Dear colleague,

An exchange-correlation potential that is both causal and the derivative of a twice differentiable real-time action has no memory. I prove this for you in Problems 1 to 3. In Problems 4 to 8 I construct the kernel of the asymmetric Hubbard dimer, show that it has memory, and show how you can read that memory off an absorption spectrum.

I set $\hbar=1$, so that frequencies are energies. The density is described by real, independent coordinates $x_i(t)$: combinations of site occupations at fixed particle number, or the amplitudes of the density in orthonormal cosine and sine waves of nonzero wave vector. The conjugate potentials $v_i(t)$ enter the Hamiltonian as $\sum_i v_i\hat x_i$. The system starts in a nondegenerate ground state in the remote past. The Kohn--Sham system is the noninteracting system that reproduces the same $x_i(t)$ in the potential $v_s=v+v_{\rm H}+v_{\rm xc}$, where the Hartree potential $v_{\rm H}$ depends on the instantaneous density. I assume that, at fixed initial states, these potentials are differentiable functionals of the density. The exchange-correlation kernel is
\begin{equation}\label{eq:kernel}
f_{ij}(t,t')=\frac{\delta v_{{\rm xc},i}(t)}{\delta x_j(t')},
\end{equation}
understood as a distribution in the times. By memory I mean that it does not vanish for $t>t'$. Two premises are under examination.

\textbf{(A) Action.} There is a real, twice continuously differentiable functional $A[x]$ with $v_{{\rm xc},i}(t)=\delta A/\delta x_i(t)$ for all smooth variations that vanish outside a bounded time interval.

\textbf{(C) Causality.} The potential does not depend on later densities: $f_{ij}(t,t')=0$ for $t<t'$.

\section*{Problem 1. Symmetry against causality}

Show that (A) makes the kernel symmetric, and that (A) and (C) together exclude memory.

\textbf{Solution.} Take two variations $g_i(t)$ and $h_i(t)$, and form the ordinary function $a(\epsilon,\eta)=A[x+\epsilon g+\eta h]$. By (A), $\partial a/\partial\epsilon=\sum_i\int dt\,g_i(t)\,v_{{\rm xc},i}(t)$, with the potential evaluated at the varied density. Differentiate with respect to $\eta$ using \eqref{eq:kernel}, and then repeat the two steps in the opposite order. At $\epsilon=\eta=0$,
\begin{equation}
\begin{aligned}
\partial_\eta\partial_\epsilon a&=\sum_{ij}\iint dt\,dt'\,g_i(t)\,f_{ij}(t,t')\,h_j(t'),\\
\partial_\epsilon\partial_\eta a&=\sum_{ij}\iint dt\,dt'\,g_i(t)\,f_{ji}(t',t)\,h_j(t').
\end{aligned}
\end{equation}
The second derivatives are continuous, so Schwarz's theorem makes them equal. Since $g$ and $h$ are arbitrary,
\begin{equation}\label{eq:symmetry}
f_{ij}(t,t')=f_{ji}(t',t).
\end{equation}
For $t<t'$ the left side vanishes by (C). For $t>t'$ the right side vanishes by (C). Hence
\begin{equation}\label{eq:support}
f_{ij}(t,t')=0\qquad\text{for }t\neq t'.
\end{equation}
This is the symmetry-causality paradox: a causal kernel with memory cannot come from an action that satisfies (A).

You do not evade it by inserting a causal function $K$ into an action by hand. For a single coordinate with deviation $\delta x$ from the ground state, the functional $\frac12\iint dt\,dt'\,\delta x(t)K(t-t')\delta x(t')$ has the kernel $\frac12[K(t-t')+K(t'-t)]$, because both factors $\delta x$ are varied. Any dependence on the past then comes with an equal dependence on the future.

\section*{Problem 2. The allowed frequency dependence}

About a stationary ground state the kernel depends on $u=t-t'$. Find the form that (A) and (C) allow for a diagonal element $f(u)$ and for its transform
\begin{equation}\label{eq:transform}
f(\omega)=\int du\,e^{i\omega u}f(u),
\end{equation}
where real frequencies are approached from the upper half-plane.

\textbf{Solution.} By \eqref{eq:support}, $f(u)$ is supported at $u=0$. A distribution supported at one point is a finite linear combination of the delta function and its derivatives. By \eqref{eq:symmetry}, $f(u)$ is even, which removes the odd derivatives. The transform of the $n$th derivative of $\delta(u)$ is $(-i\omega)^n$, so
\begin{equation}\label{eq:polynomial}
f(u)=\sum_{m=0}^{N}(-1)^m c_{2m}\,\delta^{(2m)}(u),\qquad
f(\omega)=\sum_{m=0}^{N}c_{2m}\,\omega^{2m}.
\end{equation}
The coefficients are real because potential and density are real. Thus $f(\omega)$ is a real polynomial in $\omega^2$, and $\operatorname{Im}f(\omega)=0$ on the real axis.

Conversely, for a single coordinate every such polynomial is the kernel of an action,
\begin{equation}\label{eq:action}
A_2[x]=\frac12\sum_{m=0}^{N}c_{2m}\int dt\left(\frac{d^m\delta x}{dt^m}\right)^2 ,
\end{equation}
since $m$ integrations by parts turn the variation of the $m$th term into $(-1)^mc_{2m}\,d^{2m}\delta x/dt^{2m}$. Frequency dependence by itself therefore does not establish memory: you need a dependence that is not polynomial.

\section*{Problem 3. A kernel with a high-frequency limit}

In the uniform electron gas, translational and rotational invariance make the kernel diagonal in the cosine and sine amplitudes, with elements $f(q,\omega)$ at wave number $q$. Assume that $f(q,\omega)$ is analytic in the upper half-plane and tends there to a finite real limit $f(q,\infty)$ as $|\omega|\to\infty$. What do (A) and (C) imply?

\textbf{Solution.} Under these assumptions $f(q,\omega)-f(q,\infty)$ obeys the Kramers--Kronig relation. The imaginary part is odd in $\omega$ because the kernel is real in time, so, with ${\rm P}$ denoting the principal value,
\begin{equation}\label{eq:kk}
\operatorname{Re}f(q,\omega)-f(q,\infty)=\frac{2}{\pi}\,{\rm P}\!\int_0^\infty d\omega'\,
\frac{\omega'\operatorname{Im}f(q,\omega')}{\omega'^2-\omega^2}.
\end{equation}
Problem 2 gives $\operatorname{Im}f=0$, and therefore $f(q,\omega)=f(q,\infty)$ at every frequency. The same follows from \eqref{eq:polynomial}, because a bounded polynomial is constant. A causal kernel with finite limits $f(q,0)\neq f(q,\infty)$ is thus incompatible with (A).

\section*{Problem 4. The response of the dimer}

Put two electrons on two sites, with hopping $\tau>0$, on-site repulsion $U\geq0$ and a difference $v$ between the site potentials:
\begin{equation}
\hat H=\hat T+U\sum_{i=1}^{2}\hat n_{i\uparrow}\hat n_{i\downarrow}+v\hat x,\qquad
\hat T=-\tau\sum_\sigma\left(\hat c^\dagger_{1\sigma}\hat c_{2\sigma}+\hat c^\dagger_{2\sigma}\hat c_{1\sigma}\right).
\end{equation}
The single density coordinate is $\hat x=(\hat n_1-\hat n_2)/2$. Find the response $\chi=\delta x/\delta v$ and its Kohn--Sham counterpart $\chi_s=\delta x/\delta v_s$.

\textbf{Solution.} The Hamiltonian conserves spin, and I work in the singlet sector. Its basis states have both electrons on site 1, one on each site, and both on site 2. With $\kappa=\sqrt2\,\tau$ and phases chosen to make the hopping elements negative,
\begin{equation}\label{eq:matrix}
\hat H=\begin{pmatrix}U+v&-\kappa&0\\-\kappa&0&-\kappa\\0&-\kappa&U-v\end{pmatrix},\qquad
\hat x=\begin{pmatrix}1&0&0\\0&0&0\\0&0&-1\end{pmatrix}.
\end{equation}
At a given energy, the first component of an eigenvector fixes the other two, so the three levels are distinct. By the Perron--Frobenius theorem the normalized ground state $\psi=(\alpha,\beta,\gamma)$, of energy $E$, can be chosen with positive components. Its density coordinate is $x_0=\alpha^2-\gamma^2$, with $|x_0|<1$. Call the excitation energies $\omega_1<\omega_2$, choose the excited states $\psi_k$ real, and write $d_k=\langle\psi_k|\hat x|\psi\rangle$.

With $\theta$ the unit step function, the Kubo formula gives
\begin{equation}
\chi(u)=-i\theta(u)\langle[\hat x(u),\hat x(0)]\rangle=-2\theta(u)\sum_{k=1}^{2}d_k^2\sin\omega_ku .
\end{equation}
For $\operatorname{Im}\omega>0$ and any real $w>0$,
\begin{equation}\label{eq:pair}
-\int_0^\infty du\,e^{i\omega u}\,\frac{\sin wu}{w}=\frac{1}{\omega^2-w^2}.
\end{equation}
The response therefore has two poles in $\omega^2$, with strengths $S_k$:
\begin{equation}\label{eq:chi}
\chi(\omega)=\frac{S_1}{\omega^2-\omega_1^2}+\frac{S_2}{\omega^2-\omega_2^2},\qquad S_k=2\omega_kd_k^2 .
\end{equation}
Inserting the eigenstates into the double commutator $[\hat x,[\hat H,\hat x]]$, which by \eqref{eq:matrix} equals $-\hat T$, yields the sum rule
\begin{equation}\label{eq:sumrule}
M\equiv S_1+S_2=-\langle\hat T\rangle=2\kappa\beta(\alpha+\gamma)>0 .
\end{equation}

In the Kohn--Sham system both electrons occupy the lower of two orbitals separated by $\omega_s=\sqrt{v_s^2+4\tau^2}$. Its site weights are $(1\pm x_0)/2$ with $x_0=-v_s/\omega_s$, which fixes $v_s$. The one-body operator $\hat x$ connects the ground state to the single excitation but not to the double excitation. There is thus one pole, whose strength $M_s$ follows from the same sum rule:
\begin{equation}\label{eq:chis}
\chi_s(\omega)=\frac{M_s}{\omega^2-\omega_s^2},\qquad
\omega_s=\frac{2\tau}{\sqrt{1-x_0^2}},\qquad M_s=2\tau\sqrt{1-x_0^2}.
\end{equation}

\section*{Problem 5. The kernel of the dimer}

Obtain the kernel in frequency and in time, and check it against (C) and against the symmetry \eqref{eq:symmetry}.

\textbf{Solution.} I define the Hartree energy as $\frac U2(n_1^2+n_2^2)=U(1+x^2)$, so that $v_{\rm H}=2Ux$. Both systems have the same density change, $\delta x=\chi\,\delta v=\chi_s\,\delta v_s$, while $\delta v_s=\delta v+(2U+f)\,\delta x$. Dividing by $\delta x$,
\begin{equation}\label{eq:dyson}
f(\omega)=\frac{1}{\chi_s(\omega)}-\frac{1}{\chi(\omega)}-2U .
\end{equation}
To invert $\chi$, put \eqref{eq:chi} over a common denominator:
\begin{equation}\label{eq:zero}
\chi(\omega)=\frac{M(\omega^2-\Omega^2)}{(\omega^2-\omega_1^2)(\omega^2-\omega_2^2)},\qquad
\Omega^2=\frac{S_1\omega_2^2+S_2\omega_1^2}{M}.
\end{equation}
Polynomial division in $\omega^2$ then gives
\begin{equation}
\frac{M}{\chi(\omega)}=\omega^2+\Omega^2-\omega_1^2-\omega_2^2
-\frac{(\Omega^2-\omega_1^2)(\omega_2^2-\Omega^2)}{\omega^2-\Omega^2}.
\end{equation}
The two factors in the last numerator are $S_1(\omega_2^2-\omega_1^2)/M$ and $S_2(\omega_2^2-\omega_1^2)/M$. Substituting this and \eqref{eq:chis} into \eqref{eq:dyson}, you find
\begin{equation}\label{eq:fomega}
f(\omega)=c_0+c_2\,\omega^2+\frac{B}{\omega^2-\Omega^2},
\end{equation}
with
\begin{equation}\label{eq:coefficients}
\begin{aligned}
c_0&=\frac{\omega_1^2+\omega_2^2-\Omega^2}{M}-\frac{\omega_s^2}{M_s}-2U,\qquad
c_2=\frac1{M_s}-\frac1M,\\
B&=\frac{S_1S_2(\omega_2^2-\omega_1^2)^2}{M^3}.
\end{aligned}
\end{equation}
By the sum rule, $c_2$ is nonzero when the interacting and Kohn--Sham kinetic energies differ. The kernel then has no finite high-frequency limit, and the criterion to apply is the polynomial form of Problem 2.

Equations \eqref{eq:polynomial} and \eqref{eq:pair} invert the transform \eqref{eq:transform} term by term:
\begin{equation}\label{eq:ftime}
f(u)=c_0\,\delta(u)-c_2\,\delta''(u)-\frac{B}{\Omega}\,\theta(u)\sin\Omega u .
\end{equation}
This vanishes for $u<0$, so the dimer satisfies (C). The two contact terms are even in $u$, and the last term is memory. The defect in the symmetry is
\begin{equation}\label{eq:defect}
f(u)-f(-u)=-\frac{B}{\Omega}\sin\Omega u ,
\end{equation}
so (A) fails whenever $B\neq0$.

\section*{Problem 6. When the memory is present}

Show that $B>0$ if and only if both $U$ and $v$ are nonzero.

\textbf{Solution.} Let $\Delta$ be the determinant whose rows are the vectors $\psi$, $\hat x\psi$ and $(\hat H-E)\hat x\psi$. I evaluate it in two orthonormal real bases, which can change its sign but not its magnitude. In the eigenbasis the rows are $(1,0,0)$, $(x_0,d_1,d_2)$ and $(0,\omega_1d_1,\omega_2d_2)$, so
\begin{equation}\label{eq:deteigen}
|\Delta|=|d_1d_2|\,(\omega_2-\omega_1).
\end{equation}
In the basis of \eqref{eq:matrix}, use $(\hat H-E)\hat x\psi=[\hat H,\hat x]\psi$. The rows are $(\alpha,\beta,\gamma)$, $(\alpha,0,-\gamma)$ and $\kappa(\beta,\gamma-\alpha,-\beta)$, and
\begin{equation}
\Delta=\kappa(\gamma-\alpha)(2\alpha\gamma-\beta^2).
\end{equation}
With $W=U-E$, the three components of the eigenvalue equation read
\begin{equation}
(W+v)\alpha=\kappa\beta,\qquad -\kappa(\alpha+\gamma)=E\beta,\qquad (W-v)\gamma=\kappa\beta .
\end{equation}
The middle equation shows that $E<0$, hence $W>0$. Multiply the first equation by $\gamma$ and the third by $\alpha$. Their sum gives $2W\alpha\gamma=-E\beta^2$, and their difference gives $2v\alpha\gamma=\kappa\beta(\gamma-\alpha)$. Consequently
\begin{equation}
\kappa(\gamma-\alpha)=-\frac{vE\beta}{W},\qquad
2\alpha\gamma-\beta^2=-\frac{U\beta^2}{W},\qquad
\Delta=\frac{UvE\beta^3}{W^2}.
\end{equation}
Insert $S_k=2\omega_kd_k^2$ into \eqref{eq:coefficients} and eliminate $d_1d_2$ with \eqref{eq:deteigen}:
\begin{equation}\label{eq:B}
B=\frac{4\omega_1\omega_2(\omega_1+\omega_2)^2E^2\beta^6}{M^3(U-E)^4}\,U^2v^2 .
\end{equation}
The factor in front of $U^2v^2$ is positive, which proves the statement. In the symmetric dimer, $v=0$, the kernel reduces to $c_0+c_2\omega^2$ and is generated by the quadratic action \eqref{eq:action}. In the interacting asymmetric dimer it has memory.

\section*{Problem 7. The signature in your spectrum}

You add a weak modulation $v_1\cos\omega t$ to the potential difference and record the absorbed power. Show that the spectrum determines $\Omega$ and $B$, and that for $Uv\neq0$ no kernel obeying (A) and (C) reproduces it.

\textbf{Solution.} The instantaneous power is $x\,dv/dt$. The induced density contains the term $v_1\operatorname{Im}\chi\,\sin\omega t$, so the mean power is $P=-\frac12\omega v_1^2\operatorname{Im}\chi$. For positive $\omega$, approached from above, the imaginary part of $1/(\omega^2-w^2)$ is $-\pi\delta(\omega-w)/(2w)$. Equation \eqref{eq:chi} then gives
\begin{equation}
P(\omega)=\frac{\pi v_1^2}{4}\sum_{k=1}^{2}S_k\,\delta(\omega-\omega_k).
\end{equation}
The line positions give you $\omega_k$ and the areas give you $S_k$. From these, \eqref{eq:zero} and \eqref{eq:coefficients} yield $\Omega$ and $B$ without any Kohn--Sham quantity.

For $Uv\neq0$ both strengths are positive by Problem 6. Then $\Omega^2$ is a weighted mean lying strictly between $\omega_1^2$ and $\omega_2^2$, and $\chi(\Omega)=0$. Now suppose that a kernel $\tilde f$ obeys (A) and (C). By \eqref{eq:dyson} its response $\tilde\chi$ satisfies
\begin{equation}\label{eq:trial}
\frac{1}{\tilde\chi(\omega)}=\frac{\omega^2-\omega_s^2}{M_s}-2U-\tilde f(\omega).
\end{equation}
By Problem 2 the right side is a polynomial, finite at every finite frequency, so $\tilde\chi$ has no zero. But a response with two poles of positive strength runs from $+\infty$ to $-\infty$ between them and must cross zero. No choice of the coefficients in \eqref{eq:polynomial} produces your two lines.

\section*{Problem 8. A gate-detuned double dot}

Take the dimer as a model of a semiconductor double quantum dot with two electrons, detuned by a gate. The assumed model parameters are $\tau=1$ meV, $U=4$ meV and $v=3$ meV. Evaluate the kernel and its memory, and compare the spectrum with that of the kernel frozen at its static value.

\textbf{Solution.} Diagonalizing \eqref{eq:matrix} gives $E=-1.17$ meV and $x_0=-0.272$. The two lines lie at $\omega_1=3.05$ meV and $\omega_2=8.45$ meV, with strengths $S_1=1.38$ meV and $S_2=0.229$ meV. Their sum is $M=1.60$ meV, while the Kohn--Sham line has $\omega_s=2.08$ meV and $M_s=1.92$ meV. Equations \eqref{eq:zero} and \eqref{eq:coefficients} give
\begin{equation}
\begin{aligned}
\Omega&=7.91\ {\rm meV},& B&=295\ {\rm meV}^3,\\
c_0&=1.08\ {\rm meV},& c_2&=-0.104\ {\rm meV}^{-1},
\end{aligned}
\end{equation}
and \eqref{eq:B} gives the same $B$.

Subtract from \eqref{eq:fomega} the term $c_2\omega^2$, which an action can supply. The remainder tends to $c_0$ at high frequency, and its imaginary part at positive frequency is $-\pi B\,\delta(\omega-\Omega)/(2\Omega)$. The Kramers--Kronig relation \eqref{eq:kk}, applied to this remainder at $\omega=0$, gives
\begin{equation}
f(0)-c_0=-\frac{B}{\Omega^2}=-4.71\ {\rm meV},
\end{equation}
whereas (A) and (C) would require zero, as in Problem 3.

The frozen kernel $\tilde f=f(0)=-3.63$ meV obeys both premises and reproduces the static response. By \eqref{eq:trial} it has a single line, at
\begin{equation}
\tilde\omega=\sqrt{\omega_s^2+M_s\,[2U+f(0)]}=3.57\ {\rm meV}.
\end{equation}
It lacks the zero at $\Omega$ and the second line, which carries 14.3 percent of the model's total strength.

To compare the two spectra, I plot $P/v_1^2=-\frac12\omega\operatorname{Im}\chi(\omega+i\eta)$ for the full and the frozen kernel at $\tau=1$ meV, $U=4$ meV and $v=3$ meV, with a width $\eta=0.4$ meV inserted only to make the lines visible. With memory you see two lines, and the pole $\Omega$ of the kernel lies between them, just below the weaker one at 8.45 meV. The frozen kernel puts all the absorption into one line at 3.57 meV, above the true first line at 3.05 meV.

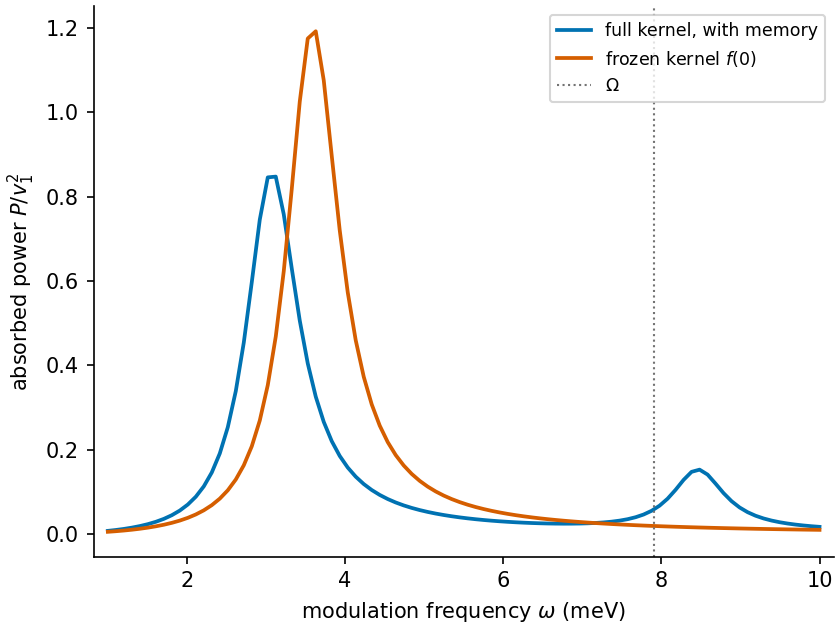

With $\hbar$ restored and $\Omega$ kept as an energy, the memory term in \eqref{eq:ftime} oscillates without decay, with period $2\pi\hbar/\Omega=0.523$ ps and amplitude $B/(\hbar\Omega)=56.6$ meV/ps. It is present after a density change and absent before it, which is the asymmetry \eqref{eq:defect}. If you resolve two absorption lines in a system described by this dimer, its exchange-correlation potential is not the derivative of any twice continuously differentiable real-time action of the density.

Yours sincerely